Dear Jana,

Your self-mixing displacement sensor can reveal the laser's linewidth enhancement factor $\alpha$, the feedback parameter $C$ and the target's effective power reflectivity $R_3$. With the wavelength known and $C<1$, two distances within one fringe give $\alpha$ and $C$; $R_3$ also needs the target distance, the laser's output-facet reflectivity and its internal round-trip time. The readings below are made up for this exercise and rounded as data are.

**Readings.** The solitary laser has vacuum wavelength $\lambda=$ 1310 nm, and the target stands at $L=$ 0.15 m. As it recedes slowly,

- power falls from a maximum to the next minimum over $d_1=$ 198 ± 2 nm;
- power stays below its target-blocked level over $d_2=$ 286 ± 1 nm.

The errors are independent standard errors; $\lambda$ and $L$ are taken as error-free.

**Model.** For the field $E(t)e^{i\omega_0t}$, the Lang–Kobayashi equations are

$$\dot E=\tfrac12(1+i\alpha)G_N(N-N_{th})E+\kappa E(t-\tau)e^{-i\omega_0\tau},$$

$$\dot N=J-N/\tau_s-[\Gamma_0+G_N(N-N_{th})]|E|^2.$$

Here $\tau=2L/c$, with refractive index 1 in the path. Insert $E\propto e^{i(\omega-\omega_0)t}$ with constant $N$, and write $\phi=\omega\tau$. The real part gives $G_N(N-N_{th})=-2\kappa\cos\phi$. The imaginary part then gives

$$\omega_0\tau=\phi+C\sin(\phi+\arctan\alpha),\qquad C=\kappa\tau\sqrt{1+\alpha^2}.$$

I take $C<1$, to be checked below. The right side has slope at least $1-C>0$, so there is one external-cavity mode, and $\phi$ grows steadily as the target recedes. I assume that the laser follows this mode and hold $\kappa\tau$ fixed over the fringe.

With $S=|E|^2$, the steady carrier equation gives

$$\frac{dS}{dN}=-\frac{1/\tau_s+G_NS}{\Gamma_0+G_N(N-N_{th})}<0$$

for positive $S$, $G_N$ and denominator. Power therefore rises with $\cos\phi$: its maximum is at $\phi=0$, its minimum at $\pi$, and it lies below the blocked level between $\pi/2$ and $3\pi/2$.

**Inversion.** Define $a=\alpha\kappa\tau$ and $b=\kappa\tau$, the sine and cosine parts of $C$. A displacement $d$ changes $\omega_0\tau$ by $4\pi d/\lambda$, so the two intervals give

$$\frac{4\pi d_1}{\lambda}=\pi-2a,\qquad \frac{4\pi d_2}{\lambda}=\pi-2b.$$

Hence $a=$ 0.621 and $b=$ 0.199, and

$$\alpha=a/b,\qquad C=\sqrt{a^2+b^2},\qquad \kappa=b/\tau.$$

**Errors.** Differentiation gives $\sigma_a=2\pi\sigma_1/\lambda$ and $\sigma_b=2\pi\sigma_2/\lambda$. To first order,

$$\sigma_\alpha=\frac{\sqrt{\sigma_a^2+\alpha^2\sigma_b^2}}{b},\qquad \sigma_C=\frac{\sqrt{a^2\sigma_a^2+b^2\sigma_b^2}}{C},\qquad \sigma_\kappa=\frac{\sigma_b}{\tau}.$$

| Parameter | Value | Standard error |
|---|---|---|
| $\alpha$ | 3.12 | 0.089 |
| $C$ | 0.652 | 0.0093 |
| $\kappa$ (ns⁻¹) | 0.199 | 0.0048 |

Even $C+3\sigma_C$ lies below 1, consistent with the premise.

The plot below shows $\cos\phi$ over one fringe as the target recedes from a power maximum, for the inferred $\alpha=$ 3.12 and $C=$ 0.652 held fixed, beside the limit $C\to0$. Feedback skews the fringe: the minimum comes at $d_1$, before the $\lambda/4$ of the symmetric cosine, and the stretch below the blocked level, $d_2$, is also shorter than $\lambda/4$.

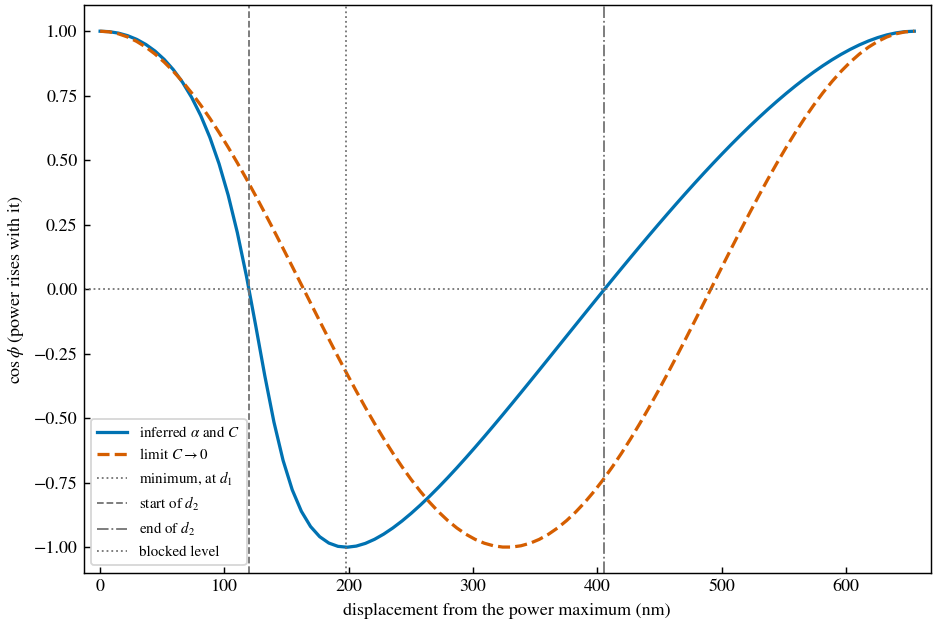

For the reflectivity, assume an output-facet power reflectivity $R_2=$ 0.3 and an internal round-trip time $\tau_{in}=$ 8 ps, both error-free. From $\kappa=(1-R_2)\sqrt{R_3/R_2}/\tau_{in}$,

$$R_3=R_2\left(\frac{\kappa\tau_{in}}{1-R_2}\right)^2,\qquad \frac{\sigma_{R_3}}{R_3}=\frac{2\sigma_b}{b}.$$

This yields $R_3=$ 1.55 × 10⁻⁶, with standard error 7.5 × 10⁻⁸.

If you can halve one reading error, choose $\sigma_2$: since $\alpha\sigma_2>\sigma_1$ here, that reduces $\sigma_\alpha$ more than halving $\sigma_1$.

Yours,
Martin